\section*{Asymmetric-top levels for $J\le 3$ and the trace sum rule}

For $J\le 3$ every rotational energy of a rigid asymmetric top is either a linear combination of the three rotational constants or a root of a quadratic equation. For any $J$, the sum of the $2J+1$ energies is fixed by the sum of the three constants. We derive both results and apply them to the $1_{10}$--$1_{01}$ line of a rigid model of water.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The molecule is a rigid, non-linear body with fixed principal moments of inertia $I_a<I_b<I_c$. The unit vectors $\mathbf a,\mathbf b,\mathbf c$ along its principal axes form a right-handed set. Equal moments are treated as limits.
\item There is no external field, no electronic or vibrational angular momentum, and no energy that depends on nuclear spin.
\item The rotational wavefunction is a single-valued, square-integrable function of the orientation of the body.
\item Angular momenta are measured in units of $\hbar$. Energies are divided by $h$, so that they are frequencies.
\end{enumerate}

The results hold under these premises. The kinetic energy of rotation about the principal axis $a$ is $\hbar^2J_a^2/(2I_a)$, and likewise for $b$ and $c$. Adding the three terms and dividing by $h$ gives
\begin{equation}\label{eq:H}
H=AJ_a^2+BJ_b^2+CJ_c^2 ,
\end{equation}
with the rotational constants
\begin{equation}\label{eq:ABC}
A=\frac{h}{8\pi^2I_a},\qquad B=\frac{h}{8\pi^2I_b},\qquad C=\frac{h}{8\pi^2I_c},\qquad A>B>C .
\end{equation}
We use the abbreviations
\begin{equation}\label{eq:abbr}
x=J(J+1),\qquad s=\frac{B+C}{2},\qquad d=\frac{B-C}{2},\qquad u=A-s ,
\end{equation}
from which $A-B=u-d$, $A-C=u+d$ and $B-C=2d$.

\subsection*{Step 1: angular momentum in the body frame}

Let the indices $i,j,k$ run over the laboratory axes $X,Y,Z$, with repeated indices summed. The laboratory components of $\mathbf J$ generate rotations, and each body axis $\mathbf g=\mathbf a,\mathbf b,\mathbf c$ rotates as a vector. Therefore
\begin{equation}\label{eq:lab}
[J_i,J_j]=\mathrm i\,\epsilon_{ijk}J_k,\qquad [J_i,g_j]=\mathrm i\,\epsilon_{ijk}g_k .
\end{equation}
The body components in \eqref{eq:H} are the projections $J_g=g_iJ_i$. Moving all components of $\mathbf J$ to the right in the commutator of two of them gives
\begin{equation}
[J_a,J_b]=a_ib_j[J_i,J_j]+a_i[J_i,b_j]J_j-b_j[J_j,a_i]J_i .
\end{equation}
By \eqref{eq:lab} and $\mathbf a\times\mathbf b=\mathbf c$, the three terms equal $+\mathrm iJ_c$, $-\mathrm iJ_c$ and $-\mathrm iJ_c$. The other two pairs follow by cyclic permutation:
\begin{equation}\label{eq:body}
[J_a,J_b]=-\mathrm iJ_c,\qquad [J_b,J_c]=-\mathrm iJ_a,\qquad [J_c,J_a]=-\mathrm iJ_b .
\end{equation}
The sign is opposite to that of the laboratory components.

Since $\epsilon_{iik}=0$, we may also write $J_g=J_ig_i$. The completeness relation $a_ia_j+b_ib_j+c_ic_j=\delta_{ij}$ then gives $J_a^2+J_b^2+J_c^2=\mathbf J^2$. Each $J_g$ is a scalar product of two vectors, so it commutes with the laboratory components and with $\mathbf J^2$. We can thus take simultaneous eigenfunctions $|J,K,M\rangle$ of $\mathbf J^2$, $J_a$ and $J_Z$, with eigenvalues $x$, $K$ and $M$. These are the Wigner rotation functions. By the Peter--Weyl theorem and premise 3 they form a complete orthonormal basis, with $J=0,1,2,\dots$ and with $K$ and $M$ running from $-J$ to $J$ in unit steps.

The Hamiltonian commutes with $\mathbf J^2$ and with all laboratory components of $\mathbf J$. It therefore conserves $J$ and $M$, and its eigenvalues do not depend on $M$. For each $J$ we have to diagonalise one matrix of dimension $2J+1$, whose basis states we write as $|K\rangle$.

\subsection*{Step 2: matrix elements}

Define $J_\pm=J_b\mp\mathrm iJ_c$. The commutators \eqref{eq:body} give
\begin{equation}
[J_a,J_\pm]=\pm J_\pm,\qquad J_\mp J_\pm=\mathbf J^2-J_a^2\mp J_a .
\end{equation}
The first relation shows that $J_\pm$ changes $K$ by $\pm1$, and the second gives the norm of the resulting state. We choose the phases of the basis states so that the coefficients are real and non-negative:
\begin{equation}\label{eq:ladder}
J_\pm|K\rangle=\sqrt{x-K(K\pm1)}\;|K\pm1\rangle .
\end{equation}
From the definition of $J_\pm$ we have $J_b^2-J_c^2=(J_+^2+J_-^2)/2$. With $B=s+d$, $C=s-d$ and $J_b^2+J_c^2=\mathbf J^2-J_a^2$, the Hamiltonian becomes
\begin{equation}
H=s\,(\mathbf J^2-J_a^2)+AJ_a^2+\frac d2\,(J_+^2+J_-^2).
\end{equation}
The first two terms are diagonal, and the last changes $K$ by two units. Writing $H_{K',K}=\langle K'|H|K\rangle$ and applying \eqref{eq:ladder} twice, we obtain
\begin{equation}\label{eq:diag}
H_{K,K}=s\,(x-K^2)+AK^2 ,
\end{equation}
\begin{equation}\label{eq:off}
H_{K+2,K}=H_{K,K+2}=\frac d2\sqrt{[x-K(K+1)]\,[x-(K+1)(K+2)]} .
\end{equation}
All other elements vanish.

\subsection*{Step 3: splitting the matrix into four blocks}

The matrix has two symmetries. First, it does not connect even with odd $K$. Second, $H_{-K',-K}=H_{K',K}$. For \eqref{eq:diag} this follows because $K$ enters as a square. For \eqref{eq:off} it follows because the replacement $K\to-K-2$ exchanges the two factors under the root.

To use the second symmetry, introduce the Wang combinations
\begin{equation}
|K,\pm\rangle=\frac{|K\rangle\pm|{-K}\rangle}{\sqrt2}\qquad(K>0),
\end{equation}
and count $|0\rangle$ among the plus states. Expanding the combinations shows that every element between a plus state and a minus state vanishes. The remaining elements, for $K,K'>0$, are
\begin{equation}\label{eq:wang}
\langle K',\pm|H|K,\pm\rangle=H_{K',K}\pm H_{K',-K},\qquad
\langle K,+|H|0\rangle=\sqrt2\,H_{K,0} .
\end{equation}
The term $H_{K',-K}$ vanishes unless $K'+K=2$, that is, unless $K'=K=1$. In that case \eqref{eq:off} gives
\begin{equation}\label{eq:one}
H_{1,-1}=\frac{xd}{2} .
\end{equation}

The matrix thus separates into four blocks $\mathsf E^+,\mathsf E^-,\mathsf O^+,\mathsf O^-$, named after the even or odd value of $K$ and the sign of the combination. Counting the values of $K$ up to $J$ gives the dimension $\lfloor J/2\rfloor+1$ for $\mathsf E^+$, $\lfloor J/2\rfloor$ for $\mathsf E^-$ and $\lfloor(J+1)/2\rfloor$ for each odd block. For $J\le3$ no block is larger than $2\times2$, whereas $\mathsf E^+$ is $3\times3$ at $J=4$.

A real symmetric $2\times2$ block with diagonal elements $p,q$ and off-diagonal element $v$ has the secular equation $(p-E)(q-E)-v^2=0$. Its roots are
\begin{equation}\label{eq:quad}
E=\frac{p+q}{2}\mp\sqrt{\left(\frac{q-p}{2}\right)^2+v^2} .
\end{equation}

\subsection*{Step 4: labelling the levels}

Hold $A$ and $C$ fixed and let $B$ vary between them. In the prolate limit $B=C$ we have $d=0$, so the matrix is diagonal, and \eqref{eq:diag} gives
\begin{equation}\label{eq:pro}
E=Cx+(A-C)K_a^2,\qquad K_a=|K| .
\end{equation}
In the oblate limit $B=A$ the Hamiltonian is $A\mathbf J^2-(A-C)J_c^2$. The relations \eqref{eq:body} are unchanged by a cyclic permutation of the axes, so $J_c$ has the same eigenvalues as $J_a$. Calling their absolute value $K_c$, we have
\begin{equation}\label{eq:obl}
E=Ax-(A-C)K_c^2 .
\end{equation}
We label a level $J_{K_aK_c}$ by the values that its energy reaches when followed continuously to these two limits. The energy \eqref{eq:pro} increases with $K_a$, so the lower root of a $2\times2$ block takes the smaller of the block's two values of $K$ as its $K_a$. We find $K_c$ by setting $B=A$ in the energy and comparing with \eqref{eq:obl}.

\subsection*{Step 5: the levels}

\paragraph{$J=0$ and $J=1$.}
For $J=0$ the single element \eqref{eq:diag} is zero, so $E(0_{00})=0$. For $J=1$ we have $x=2$, and the elements are $H_{0,0}=2s$, $H_{1,1}=A+s$ and $H_{1,-1}=d$. The block $\mathsf E^+$ is the number $2s$, with $K_a=0$. The blocks $\mathsf O^\pm$ are the numbers $A+s\pm d$, with $K_a=1$. Hence
\begin{equation}\label{eq:J1}
E(1_{01})=B+C,\qquad E(1_{11})=A+C,\qquad E(1_{10})=A+B .
\end{equation}
At $B=A$ these become $A+C$, $A+C$ and $2{A}$. Comparison with $2{A}-(A-C)K_c^2$ gives $K_c=1,1,0$, as written.

\paragraph{$J=2$.}
Here $x=6$. The diagonal elements are $H_{0,0}=6s$, $H_{1,1}=A+5s$ and $H_{2,2}=4{A}+2s$. Equations \eqref{eq:off} and \eqref{eq:one} give $H_{2,0}=\sqrt6\,d$ and $H_{1,-1}=3d$. Three blocks are single numbers: $\mathsf O^-=A+5s-3d$, $\mathsf O^+=A+5s+3d$ and $\mathsf E^-=4{A}+2s$. In that order they give
\begin{equation}\label{eq:J2lin}
\begin{aligned}
E(2_{12})&=A+B+4C,\\
E(2_{11})&=A+4B+C,\\
E(2_{21})&=4{A}+B+C .
\end{aligned}
\end{equation}
At $B=A$ the first becomes $2{A}+4C$, which means $K_c=2$, and the other two become $5{A}+C$, which means $K_c=1$.

By \eqref{eq:wang}, the remaining block in the basis $|0\rangle,|2,+\rangle$ is
\begin{equation}
\mathsf E^+=\begin{pmatrix}6s&\sqrt{12}\,d\\ \sqrt{12}\,d&4{A}+2s\end{pmatrix}.
\end{equation}
The mean of its diagonal elements is $2{A}+4s=2(A+B+C)$, and half their difference is $2u$. The radicand in \eqref{eq:quad} is therefore $4(u^2+3d^2)$. From \eqref{eq:abbr} we have $u^2-d^2=(A-B)(A-C)$ and $4d^2=(B-C)^2$, and adding these gives $u^2+3d^2$. Thus
\begin{equation}\label{eq:J2root}
\begin{aligned}
E(2_{02}),\,E(2_{20})&=2(A+B+C)\mp2R,\\
R&=\sqrt{(B-C)^2+(A-B)(A-C)} .
\end{aligned}
\end{equation}
Here and below the minus sign belongs to the level named first. At $B=A$ we have $R=A-C$, and the roots become $2{A}+4C$ and $6{A}$, so that $K_c=2$ and $0$.

\paragraph{$J=3$.}
Now $x=12$. The diagonal elements for $K=0,1,2,3$ are $12s$, $A+11s$, $4{A}+8s$ and $9{A}+3s$. The off-diagonal elements are $H_{1,-1}=6d$, $H_{2,0}=\sqrt{30}\,d$ and $H_{3,1}=\sqrt{15}\,d$. The block $\mathsf E^-$ contains the single state $|2,-\rangle$, with energy $4{A}+8s$:
\begin{equation}\label{eq:J3lin}
E(3_{22})=4(A+B+C).
\end{equation}
At $B=A$ this is $8{A}+4C=12{A}-4(A-C)$, so $K_c=2$.

In the bases $|0\rangle,|2,+\rangle$ and $|1,\pm\rangle,|3,\pm\rangle$ the other blocks are
\begin{equation}
\mathsf E^+=\begin{pmatrix}12s&\sqrt{60}\,d\\ \sqrt{60}\,d&4{A}+8s\end{pmatrix},\qquad
\mathsf O^\pm=\begin{pmatrix}A+11s\pm6d&\sqrt{15}\,d\\ \sqrt{15}\,d&9{A}+3s\end{pmatrix}.
\end{equation}
For $\mathsf E^+$ the diagonal mean is $2{A}+10s$ and the half-difference is $2u$. For $\mathsf O^\pm$ the mean is $5{A}+7s\pm3d$ and the half-difference is $4u\mp3d$. The radicands in \eqref{eq:quad} can be rearranged as follows:
\begin{equation}
\begin{aligned}
\mathsf E^+:&\quad 4u^2+60d^2=4\,[\,16d^2+(u-d)(u+d)\,]\equiv4R_a^2,\\
\mathsf O^-:&\quad (4u+3d)^2+15d^2=4\,[\,4(u+d)^2-2d(u-d)\,]\equiv4R_b^2,\\
\mathsf O^+:&\quad (4u-3d)^2+15d^2=4\,[\,4(u-d)^2+2d(u+d)\,]\equiv4R_c^2 .
\end{aligned}
\end{equation}
Each is a sum of squares, so the roots are real. Returning to the rotational constants with \eqref{eq:abbr},
\begin{equation}
\begin{aligned}
R_a&=\sqrt{4(B-C)^2+(A-B)(A-C)},\\
R_b&=\sqrt{4(A-C)^2-(A-B)(B-C)},\\
R_c&=\sqrt{4(A-B)^2+(A-C)(B-C)},
\end{aligned}
\end{equation}
and the six energies are
\begin{equation}\label{eq:J3root}
\begin{aligned}
E(3_{03}),\,E(3_{21})&=2{A}+5B+5C\mp2R_a,\\
E(3_{13}),\,E(3_{31})&=5{A}+2B+5C\mp2R_b,\\
E(3_{12}),\,E(3_{30})&=5{A}+5B+2C\mp2R_c .
\end{aligned}
\end{equation}
At $B=A$ we have $R_a=R_b=2(A-C)$ and $R_c=A-C$. The first two pairs then become $3{A}+9C$ and $11{A}+C$, which means $K_c=3$ and $1$. The last pair becomes $8{A}+4C$ and $12{A}$, which means $K_c=2$ and $0$. This fixes the labels of all sixteen levels with $J\le3$.

\subsection*{Step 6: the trace sum rule}

For any $J$, number the $2J+1$ eigenvalues at fixed $M$ by an index $\tau=-J,\dots,J$. The trace of a matrix is unchanged by a unitary change of basis, so the sum of the eigenvalues equals the sum of the diagonal elements \eqref{eq:diag}. The sum of squares of the integers gives $\sum_{K=-J}^{J}K^2=x(2J+1)/3$, and therefore
\begin{equation}
\sum_\tau E_{J,\tau}=s\,x(2J+1)+(A-s)\,\frac{x(2J+1)}{3}=(A+2s)\,\frac{x(2J+1)}{3} .
\end{equation}
Since $2s=B+C$, this is the sum rule
\begin{equation}\label{eq:sum}
\boxed{\;\sum_{\tau=-J}^{J}E_{J,\tau}=\frac{A+B+C}{3}\,J(J+1)(2J+1)\;}
\end{equation}
Each level is counted once, without its degeneracy in $M$ and without a nuclear-spin weight. Dividing by $2J+1$ shows that the mean energy at given $J$ is that of a spherical top with the constant $(A+B+C)/3$.

For $J=1,2,3$ the rule requires $2$, $10$ and $28$ times $A+B+C$, and the closed forms reproduce these factors. The three energies \eqref{eq:J1} contain each constant twice. For $J=2$, the levels \eqref{eq:J2lin} contribute a factor $6$, and the pair \eqref{eq:J2root} contributes $4$ because the square roots cancel. For $J=3$, the pairs \eqref{eq:J3root} contribute $2(2+5+5)=24$, and \eqref{eq:J3lin} adds $4$. It also follows that $3_{22}$ lies at the mean of the seven $J=3$ levels for any values of the constants.

\subsection*{Step 7: the line $1_{10}$--$1_{01}$}

In the difference of the two outer levels of \eqref{eq:J1} the constant $B$ cancels:
\begin{equation}\label{eq:line}
\nu=E(1_{10})-E(1_{01})=A-C .
\end{equation}
To find when this transition is electric-dipole allowed, we need the $J=1$ wavefunctions. Apply the second commutator in \eqref{eq:lab} to the constant function, which $\mathbf J$ annihilates. This gives the action of $J_g$ on a direction cosine, $J_ga_j=\mathrm i(\mathbf a\times\mathbf g)_j$, and the same for $b_j$ and $c_j$. In particular $J_aa_j=0$, $J_ba_j=\mathrm ic_j$ and $J_bc_j=-\mathrm ia_j$, so that $J_b^2a_j=a_j$. In the same way $J_c^2a_j=a_j$. With the cyclic counterpart for $c_j$, we find
\begin{equation}
Ha_j=(B+C)\,a_j,\qquad Hc_j=(A+B)\,c_j ,
\end{equation}
and both functions have $\mathbf J^2=2$. Let an overbar denote the average over orientations. Isotropy and $|\mathbf a|=1$ give $\overline{a_ia_j}=\delta_{ij}/3$. The three functions $\sqrt3\,a_i$ are thus an orthonormal basis of the level $1_{01}$, and likewise the functions $\sqrt3\,c_j$ are one of $1_{10}$.

Let the molecule carry a dipole moment $\boldsymbol\mu=\mu_a\mathbf a+\mu_b\mathbf b+\mu_c\mathbf c$ fixed in the body. Its matrix elements contain the averages $\overline{a_ig_kc_j}$. Each is a third-rank tensor invariant under proper rotations, and hence a multiple $\lambda_g\epsilon_{ikj}$ of the antisymmetric tensor. Contracting with $\epsilon_{ikj}$ gives $6\lambda_g=\mathbf a\cdot(\mathbf g\times\mathbf c)$, which is $1$ for $\mathbf g=\mathbf b$ and $0$ for the other two axes. The line strength $S$, defined as the sum of the squared matrix elements over the states of both levels and the three laboratory components, follows:
\begin{equation}\label{eq:S}
3\,\overline{c_j\,\mu_k\,a_i}=\frac{\mu_b}{2}\,\epsilon_{ikj},\qquad
S=6\left(\frac{\mu_b}{2}\right)^2=\frac32\,\mu_b^2 .
\end{equation}
The line is therefore electric-dipole allowed if and only if $\mu_b\ne0$.

\subsection*{Illustration: a rigid model of H$_2$O}

Take three point masses, with $m_{\mathrm H}=1.008$ amu and $m_{\mathrm O}=15.995$ amu. The model has an assumed bond length $r=0.96$~\AA{} and an assumed bond angle $\theta=105^\circ$. All numbers below are those of this model.

Use Cartesian coordinates $(\xi,\eta,\zeta)$ with the oxygen atom at the origin and the hydrogen atoms at $(\pm r\sin(\theta/2),\,r\cos(\theta/2),\,0)$. The two mirror planes make the products of inertia about the centre of mass vanish, so the principal axes are parallel to the coordinate axes. With the total mass $m=m_{\mathrm O}+2m_{\mathrm H}$, the centre of mass lies on the bisector at $\eta_0=2m_{\mathrm H}r\cos(\theta/2)/m$. The parallel-axis theorem gives $I_\xi=2m_{\mathrm H}r^2\cos^2(\theta/2)-m\eta_0^2$, and the three moments are
\begin{equation}
I_\xi=\frac{2m_{\mathrm H}m_{\mathrm O}}{m}\,r^2\cos^2\frac\theta2,\qquad
I_\eta=2m_{\mathrm H}r^2\sin^2\frac\theta2,\qquad
I_\zeta=I_\xi+I_\eta .
\end{equation}
The last relation holds because all masses lie in the plane $\zeta=0$. In this order the values are 0.6115, 1.169 and 1.781 amu\,\AA$^2$. They increase, so the $\xi$, $\eta$ and $\zeta$ axes are $a$, $b$ and $c$, and the bisector is the $b$ axis. Equation \eqref{eq:ABC} gives
\begin{equation}
A=826.5\ \mathrm{GHz},\qquad B=432.2\ \mathrm{GHz},\qquad C=283.8\ \mathrm{GHz}.
\end{equation}
The closed forms of Step 5 then give the following energies above $0_{00}$.

\begin{center}
\begin{tabular}{cr|cr|cr}
Level & $E$ (GHz) & Level & $E$ (GHz) & Level & $E$ (GHz)\\ \hline
$1_{01}$ & 715.9 & $2_{02}$ & 2113.2 & $3_{03}$ & 4133.5\\
$1_{11}$ & 1110.3 & $2_{12}$ & 2393.8 & $3_{13}$ & 4299.5\\
$1_{10}$ & 1258.7 & $2_{11}$ & 2838.9 & $3_{12}$ & 5184.6\\
 & & $2_{21}$ & 4022.0 & $3_{22}$ & 6169.8\\
 & & $2_{20}$ & 4056.6 & $3_{21}$ & 6332.0\\
 & & & & $3_{31}$ & 8532.0\\
 & & & & $3_{30}$ & 8537.2\\ \hline
Sum & 3084.9 & Sum & 15424.5 & Sum & 43188.6
\end{tabular}
\end{center}

The sums, taken before rounding, are $2$, $10$ and $28$ times $A+B+C=1542.45$ GHz, as \eqref{eq:sum} requires.

By symmetry the dipole moment of the model lies along the bisector. We assume that it is non-zero, so $\mu_b\ne0$ and the line strength \eqref{eq:S} is non-zero. We also assume that the electronic and vibrational wavefunctions are symmetric under exchange of the two protons. The exchange acts on the orientation as a rotation by $\pi$ about $\mathbf b$, which reverses $\mathbf a$ and $\mathbf c$, so the wavefunctions of both $1_{01}$ and $1_{10}$ change sign. The Pauli principle then requires the symmetric, triplet spin function of the protons in both levels. The dipole operator does not act on spin, so the line remains allowed.

Inserting $I_c=I_a+I_b$ in \eqref{eq:line} gives the frequency of the $1_{10}$--$1_{01}$ line of the model,
\begin{equation}
\nu=A-C=\frac{h}{8\pi^2}\,\frac{I_b}{I_a(I_a+I_b)}=543\ \mathrm{GHz},
\end{equation}
which corresponds to a vacuum wavelength of 0.552 mm.

The plot below shows the three $J=1$ levels as $B$ runs from the prolate limit $B=C$ to the oblate limit $B=A$, with $A=826.5$ GHz and $C=283.8$ GHz held fixed; the vertical line marks the water model at $(B-C)/(A-C)=0.273$. The level $1_{11}$ stays at $A+C$, meeting $1_{10}$ in the prolate limit, where they share $K_a=1$, and $1_{01}$ in the oblate limit, where they share $K_c=1$. The two outer levels rise in parallel, so their separation is $\nu=A-C=543$ GHz for every value of $B$.

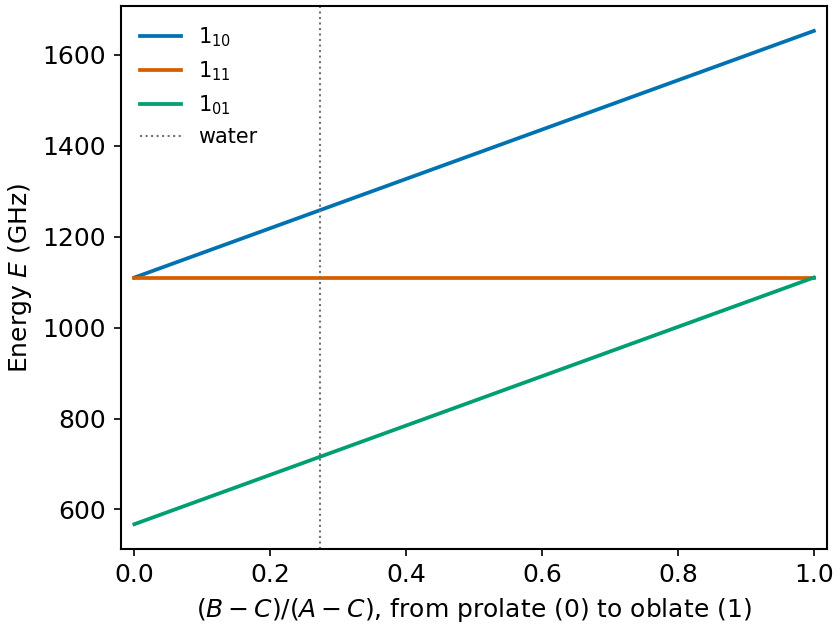

